# Appendix. Relaxation time of the barrier to oxygen nucleation in silicon

## Premises and notation

A silicon crystal contains interstitial oxygen of concentration $C_O$ and diffusivity $D$. The solubility $C_O^{\ast}$ is the concentration in equilibrium with the oxide across a flat interface. The solution is dilute, ideal and supersaturated, so that moving one atom into bulk oxide lowers the free energy by $kT\ell$. Here $k$ is Boltzmann's constant, $T$ is the absolute temperature, and

$$\ell=\ln\frac{C_O}{C_O^{\ast}}>0 .$$

The results hold under the following premises.

1. A nucleus is a sphere of radius $r$ with $n=\tfrac{4\pi}{3}C_p r^3$ oxygen atoms, where $C_p\gg C_O$ is the oxygen concentration in the oxide.
2. The nucleus is unstrained. Its free energy consists of a volume term and an interface term with a size-independent energy $\sigma$ per area. Vacancies and self-interstitials make no contribution.
3. Nuclei do not interact, gain or lose one atom at a time, and leave the distant concentration $C_O$ unchanged.
4. Attachment is diffusion limited: the interface is in local equilibrium with the adjacent solution, and the diffusion field is the stationary one for the instantaneous radius.
5. The temperature is constant in Problems 1 to 5.

## Problem 1. Height and width of the barrier

*Find the critical size, the barrier height and the Zeldovich factor $Z$, defined by $Z^2=-G''(n_c)/(2\pi kT)$. Here $G(n)$ is the free energy of formation, $n_c$ is the position of its maximum, and primes denote derivatives with respect to $n$.*

**Solution.** By premises 1 and 2,

$$G(n)=-nkT\ell+4\pi\sigma r^2 .$$

Since $dn/dr=4\pi C_p r^2$, the slope is

$$G'=-kT\ell+\frac{2\sigma}{C_p r}=kT\ell\left(\frac{r_c}{r}-1\right),\qquad r_c=\frac{2\sigma}{C_p kT\ell}. \tag{1}$$

It vanishes at the critical radius $r_c$, which corresponds to $n_c=\tfrac{4\pi}{3}C_p r_c^3$. With $\nu=n/n_c$ the free energy becomes

$$\frac{G}{kT}=g\left(3\nu^{2/3}-2\nu\right),\qquad g=\frac{n_c\ell}{2}=\frac{16\pi\sigma^3}{3C_p^2(kT)^3\ell^2}, \tag{2}$$

so $g$ is the barrier height in units of $kT$. Differentiating (1) with $r_c/r=\nu^{-1/3}$ gives $G''(n_c)=-kT\ell/(3n_c)$, and therefore

$$Z^2=\frac{\ell}{6\pi n_c}. \tag{3}$$

To second order in the distance $x=n-n_c$ from the top,

$$\frac{G}{kT}=g-\frac{x^2}{\delta^2},\qquad \delta=\frac{1}{\sqrt{\pi}\,Z}=\sqrt{\frac{6n_c}{\ell}}. \tag{4}$$

The interval $|x|<\delta$, in which this parabola lies within $kT$ of its maximum, is called the critical region.

## Problem 2. Attachment and detachment

*Find the net rate at which a nucleus gains atoms, and separate it into an attachment rate and a detachment rate.*

**Solution.** Let $\rho$ be the distance from the centre and $C_i$ the concentration in the solution at the interface. The spherically symmetric solution of Laplace's equation that tends to $C_O$ at large distance is

$$C(\rho)=C_O-(C_O-C_i)\frac{r}{\rho}.$$

By Fick's law the number of atoms that enter the nucleus per unit time is

$$\frac{dn}{dt}=4\pi r^2D\left.\frac{\partial C}{\partial\rho}\right|_{\rho=r}=4\pi rD\,(C_O-C_i).$$

Local equilibrium equates the chemical potential of the adjacent solution with that of the curved oxide, so $kT\ln(C_i/C_O^{\ast})=2\sigma/(C_p r)$. Comparison with (1) shows that $C_i=C_O\exp(G'/kT)$. Hence

$$\frac{dn}{dt}=B\left[1-e^{G'/kT}\right],\qquad B=4\pi rDC_O . \tag{5}$$

We take the attachment rate to be $B$, the current into a perfectly absorbing sphere. The detachment rate is then $Be^{G'/kT}$. Detachment prevails below $n_c$ and attachment prevails above it. At the critical size both rates equal

$$B_c=4\pi r_cDC_O . \tag{6}$$

## Problem 3. The relaxation time

*Linearise the growth law about the critical size and express its time constant through $r_c$. Compare that time with the time of a random walk across the critical region.*

**Solution.** The bracket in (5) vanishes at $n_c$, so the variation of $B$ does not enter at first order in $x$. With $G'=G''(n_c)\,x$ and the definition of $Z$,

$$\frac{dx}{dt}=-\frac{B_cG''(n_c)}{kT}\,x=2\pi Z^2B_c\,x .$$

A small displacement from the top therefore grows as $e^{t/t_r}$, with the barrier relaxation time $t_r=1/(2\pi Z^2B_c)$. Equation (3) turns this into $t_r=3n_c/(\ell B_c)$. Inserting $3n_c=4\pi C_p r_c^3$ and (6) gives

$$\boxed{\,t_r=\frac{1}{2\pi Z^2B_c}=\frac{C_p\,r_c^2}{D\,C_O\ln(C_O/C_O^{\ast})}\,} \tag{7}$$

Eliminating $r_c$ with (1) yields the equivalent form

$$t_r=\frac{4\sigma^2}{C_p\,D\,C_O\,(kT)^2\,\ell^3}. \tag{8}$$

For a random walk with unit steps taken at the rate $B_c$ in each direction, the variance of $x$ grows as $2B_ct$. It reaches $\delta^2$ at

$$t=\frac{\delta^2}{2B_c}=\frac{1}{2\pi Z^2B_c}=t_r .$$

Thus one time describes both the random spreading over the critical region and the drift away from its centre.

Premise 4 requires the time $r_c^2/D$ of diffusion over one radius to be short compared with $t_r$. By (7) their ratio is $C_O\ell/C_p$, so the requirement reads $C_O\ell\ll C_p$.

## Problem 4. Onset of the flux over a parabolic barrier

*Set up the kinetic equation for the size distribution. Solve it for continuous $n$, with $B=B_c$ and with the parabola (4) extended to all $x$. Initially the sizes with $x<-L$ have their equilibrium population and all larger sizes are empty.*

**Solution.** Let $f_n$ be the number of nuclei of size $n$ per volume, and write $G_n$ and $B_n$ for the values of $G$ and $B$ at that size. The equilibrium distribution, normalised to the dissolved oxygen at $n=1$, is

$$N_n=C_O\exp\left(-\frac{G_n-G_1}{kT}\right).$$

Detailed balance fixes the detachment rate from size $n+1$ as $B_n\exp[(G_{n+1}-G_n)/kT]$, the discrete form of the rate in Problem 2. With $u_n=f_n/N_n$, the net flux $J_n$ from $n$ to $n+1$ and the balance of each size are

$$J_n=B_nN_n\,(u_n-u_{n+1}),\qquad \frac{df_n}{dt}=J_{n-1}-J_n . \tag{9}$$

For continuous $n$ these become $J=-BN\,\partial u/\partial n$ and $N\,\partial u/\partial t=-\partial J/\partial n$. On the parabola $N=N_c\exp(x^2/\delta^2)$, where $N_c$ is the value at the top. Put $\xi=x/\delta$ and $\tau=t/t_r$. Because $B_ct_r/\delta^2=1/2$, the equation takes the form

$$\frac{\partial u}{\partial\tau}=\frac12\frac{\partial^2u}{\partial\xi^2}+\xi\frac{\partial u}{\partial\xi}.$$

No parameter remains, so $t_r$ is the time unit of the whole transient.

Try $u=\tfrac12\operatorname{erfc}(p\xi+s)$, with $p$ and $s$ functions of $\tau$. Equating the terms proportional to $\xi$, and separately those free of $\xi$, gives

$$\frac{dp}{d\tau}=p-p^3,\qquad \frac{ds}{d\tau}=-p^2s .$$

The solution that reduces to a step at $\xi=-a$, with $a=L/\delta$, as $\tau\to0$ is

$$p=\left(1-e^{-2\tau}\right)^{-1/2},\qquad s=a\,p\,e^{-\tau}.$$

The flux at the top, $\xi=0$, is $ZB_cN_c\,p\,e^{-s^2}$. It tends to the stationary value $J_s=ZB_cN_c$ according to

$$\frac{J(t)}{J_s}=\frac{1}{\sqrt{1-e^{-2t/t_r}}}\exp\left(-\frac{a^2}{e^{2t/t_r}-1}\right). \tag{10}$$

Define the onset time $t_d$ as the time at which the argument of the exponential equals $-1$. Then

$$t_d=\frac{t_r}{2}\ln\left(1+a^2\right)\le\frac{t_r}{2}\ln\left(1+\frac g3\right). \tag{11}$$

The bound applies for $L\le n_c$, since (2) and (4) give $n_c^2/\delta^2=g/3$. The onset time is thus $t_r$ multiplied by a factor that depends logarithmically on the initial state.

## Problem 5. Delay on the full barrier

*Return to the discrete equations (9), with the full free energy (2) and the size-dependent rate (5). Hold $u_1=1$, remove nuclei when they reach a size $M>n_c+\delta$, so that $u_M=0$, and start with $f_n=0$ for $n\ge2$. Find the lag*

$$\theta_m=\int_0^\infty\left(1-\frac{J_m(t)}{J_\infty}\right)dt ,$$

*where $J_\infty$ is the stationary flux of this chain.*

**Solution.** By this definition, the net number of nuclei per volume that have passed from $m$ to $m+1$ approaches $J_\infty(t-\theta_m)$ at long times.

Put $R_n=1/(B_nN_n)$. The first of equations (9) gives $R_nJ_n=u_n-u_{n+1}$, and summing over the chain gives, at every time,

$$\sum_{n=1}^{M-1}R_nJ_n=u_1-u_M=1 . \tag{12}$$

In the stationary state all fluxes are equal. With bars marking stationary populations,

$$\frac1{J_\infty}=\sum_{n=1}^{M-1}R_n,\qquad \bar u_k=J_\infty\sum_{n=k}^{M-1}R_n,\qquad \bar f_k=N_k\bar u_k .$$

Integrating the balance of size $k$ over all time, from the empty initial state, gives

$$\bar f_k=J_\infty(\theta_k-\theta_{k-1}),\qquad 2\le k\le M-1 .$$

Each lag can therefore be written in terms of the last one:

$$\theta_n=\theta_{M-1}-\frac1{J_\infty}\sum_{k=n+1}^{M-1}\bar f_k .$$

Equation (12) implies $\sum_nR_n\theta_n=0$. Insert the preceding expression, exchange the two sums, and use $J_\infty\sum_{n=1}^{k-1}R_n=1-\bar u_k$. This determines $\theta_{M-1}$, and with it every lag:

$$\theta_m=\frac1{J_\infty}\left[\sum_{k=2}^{M-1}\bar f_k\,(1-\bar u_k)-\sum_{k=m+1}^{M-1}\bar f_k\right]. \tag{13}$$

The normalisation of $N_n$ cancels in (13). The ratios of the $N_n$ are fixed by $n_c$ and $\ell$ through (2), and the attachment rates are

$$B_n=B_c\,\nu^{1/3}=\frac{3n_c}{\ell\,t_r}\,\nu^{1/3}.$$

Consequently $\theta_m$ equals $t_r$ multiplied by a pure number that depends on $n_c$, $\ell$, $m$ and $M$. The diffusivity enters the lag through $t_r$.

Since $\bar f_k>0$, the lag increases with $m$, and a delay has to be quoted together with the size at which nuclei are counted. We define the **nucleation delay** $\theta$ as the lag of the step that leaves the critical region, $m=\lfloor n_c+\delta\rfloor$.

## Problem 6. Residence time during cooling

*The temperature falls at a constant rate $q$. Take $\sigma$ and $C_p$ to be independent of temperature, and*

$$D=D_0\,e^{-E_D/kT},\qquad C_O^{\ast}=C_0\,e^{-E_S/kT}.$$

*Define the residence time $t_{\mathrm{res}}$ as the time in which $g$ changes by one at its instantaneous rate of change. Find $t_{\mathrm{res}}$ and the temperature coefficient of $t_r$.*

**Solution.** At fixed $C_O$ the solubility law gives $d\ell/dT=-E_S/(kT^2)$. By (2), $g\propto T^{-3}\ell^{-2}$, so

$$\frac{dg}{dT}=\frac gT\left(\frac{2E_S}{kT\ell}-3\right),\qquad t_{\mathrm{res}}=\frac{1}{q\,|dg/dT|}. \tag{14}$$

The barrier falls on cooling when the bracket is positive. By (8), $t_r\propto D^{-1}T^{-2}\ell^{-3}$, so

$$\frac{d\ln t_r}{dT}=-\frac1T\left(\frac{E_D}{kT}+2-\frac{3E_S}{kT\ell}\right). \tag{15}$$

To first order in the temperature drop, $g$ changes in magnitude by $\theta/t_{\mathrm{res}}$ during one delay. The stationary flux was derived for a fixed barrier. We therefore adopt $\theta\ll t_{\mathrm{res}}$ as the criterion for assigning to a cooling crystal the stationary flux of its instantaneous temperature.

Since $t_r\propto\sigma^2$ and $g\propto\sigma^3$, the ratio $t_r/t_{\mathrm{res}}$ is proportional to $q\sigma^5$ when the other parameters are fixed.

## Problem 7. A crystal cooling through 750 °C

*A crystal with $C_O$ = 10¹⁸ cm$^{-3}$ cools through 750 °C, that is $T$ = 1023.15 K, at $q$ = 1 K/min. Compare the nucleation delay with the residence time. Use the following assumed parameters, which define a model of oxygen in silicon; all results below are those of this model.*

| Assumed parameter | Value |
|---|---|
| Diffusion prefactor $D_0$ | 0.1 cm²/s |
| Migration energy $E_D$ | 2.5 eV |
| Solubility prefactor $C_0$ | 10²³ cm$^{-3}$ |
| Energy of solution $E_S$ | 1.5 eV |
| Oxygen concentration in the oxide $C_p$ | 5 × 10²² cm$^{-3}$ |
| Interface energy $\sigma$ | 0.8 J/m² |
| Removal size $M$ | 30 atoms |

**Solution.** At this temperature $D$ = 4.85 × 10⁻¹⁴ cm²/s and $C_O^{\ast}$ = 4.09 × 10¹⁵ cm$^{-3}$, which gives $\ell$ = 5.50. Equations (1) and (2) give a critical radius of 0.412 nm, a critical size $n_c$ = 14.6 and a barrier $g$ = 40.2. By (3) and (4), $Z$ = 0.141 and the critical region has the half-width $\delta$ = 4.00 atoms.

The attachment rate (6) is $B_c$ = 0.0251 s$^{-1}$. Either form of (7) then yields

$t_r$ = 318 s = 5.30 min.

The ratio $C_O\ell/C_p$ is 1.1 × 10⁻⁴, so the requirement found in Problem 3 is met. For the parabolic barrier, (11) limits the onset time to 1.33 $t_r$, or 7.07 min.

Equation (14) gives $dg/dT$ = 0.125 K$^{-1}$. The barrier therefore falls by one unit over a temperature drop of 7.98 K, and

$t_{\mathrm{res}}$ = 7.98 min, with $t_r/t_{\mathrm{res}}$ = 0.664.

The lags on the full barrier follow from (13), evaluated at the fixed temperature $T$:

| Step from $m$ to $m+1$ | $m$ | $\theta_m/t_r$ | $\theta_m$ (min) | $\theta_m/t_{\mathrm{res}}$ |
|---|---|---|---|---|
| Crosses the critical size | 14 | 0.34 | 1.8 | 0.23 |
| Leaves the critical region | 18 | 1.81 | 9.62 | 1.21 |
| Reaches the removal size | 29 | 3.79 | 20.1 | 2.52 |

The lag at the critical size is shorter than the residence time, and the lag at the removal size is more than twice the residence time. The middle row is the nucleation delay, $\theta$ = 9.62 min, which lies between $t_r$ and $2t_r$.

The plot below shows the lag (13) for each integer $m$ from 14 to 29 at the fixed temperature of 750 °C, together with $t_r$ and the residence time for $q$ = 1 K/min. The lag rises with the size at which nuclei are counted and passes both times between the critical size and the edge of the critical region, where the nucleation delay is read off.

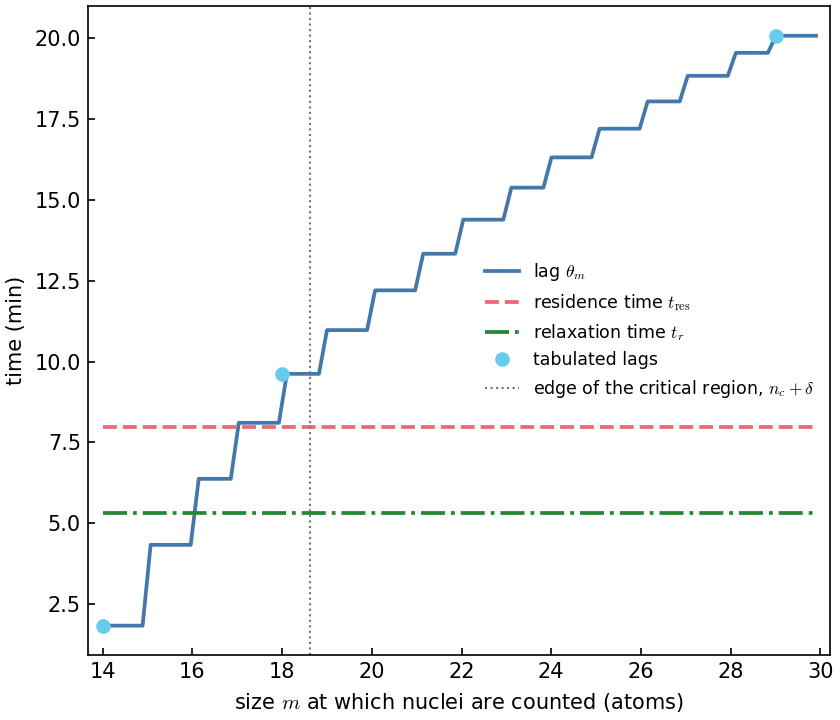

During this delay the crystal cools by 9.62 K. To first order in that drop, $g$ falls by 1.21, and by (15) $\ln t_r$ rises by 0.20. Evaluating (8) and (14) at lower temperatures shows that $t_r$ itself reaches $t_{\mathrm{res}}$ at 724 °C. By the $\sigma^5$ law it would reach $t_{\mathrm{res}}$ at 750 °C for an interface energy of 0.87 J/m².

At 750 °C the delay equals the residence time for a cooling rate of 0.83 K/min, and the criterion $\theta\ll t_{\mathrm{res}}$ calls for cooling much slower than this. At 1 K/min the delay of the model crystal is 1.2 times its residence time, so the criterion is not met: the barrier falls by about $kT$ in the time needed to establish the flux of nuclei out of the critical region.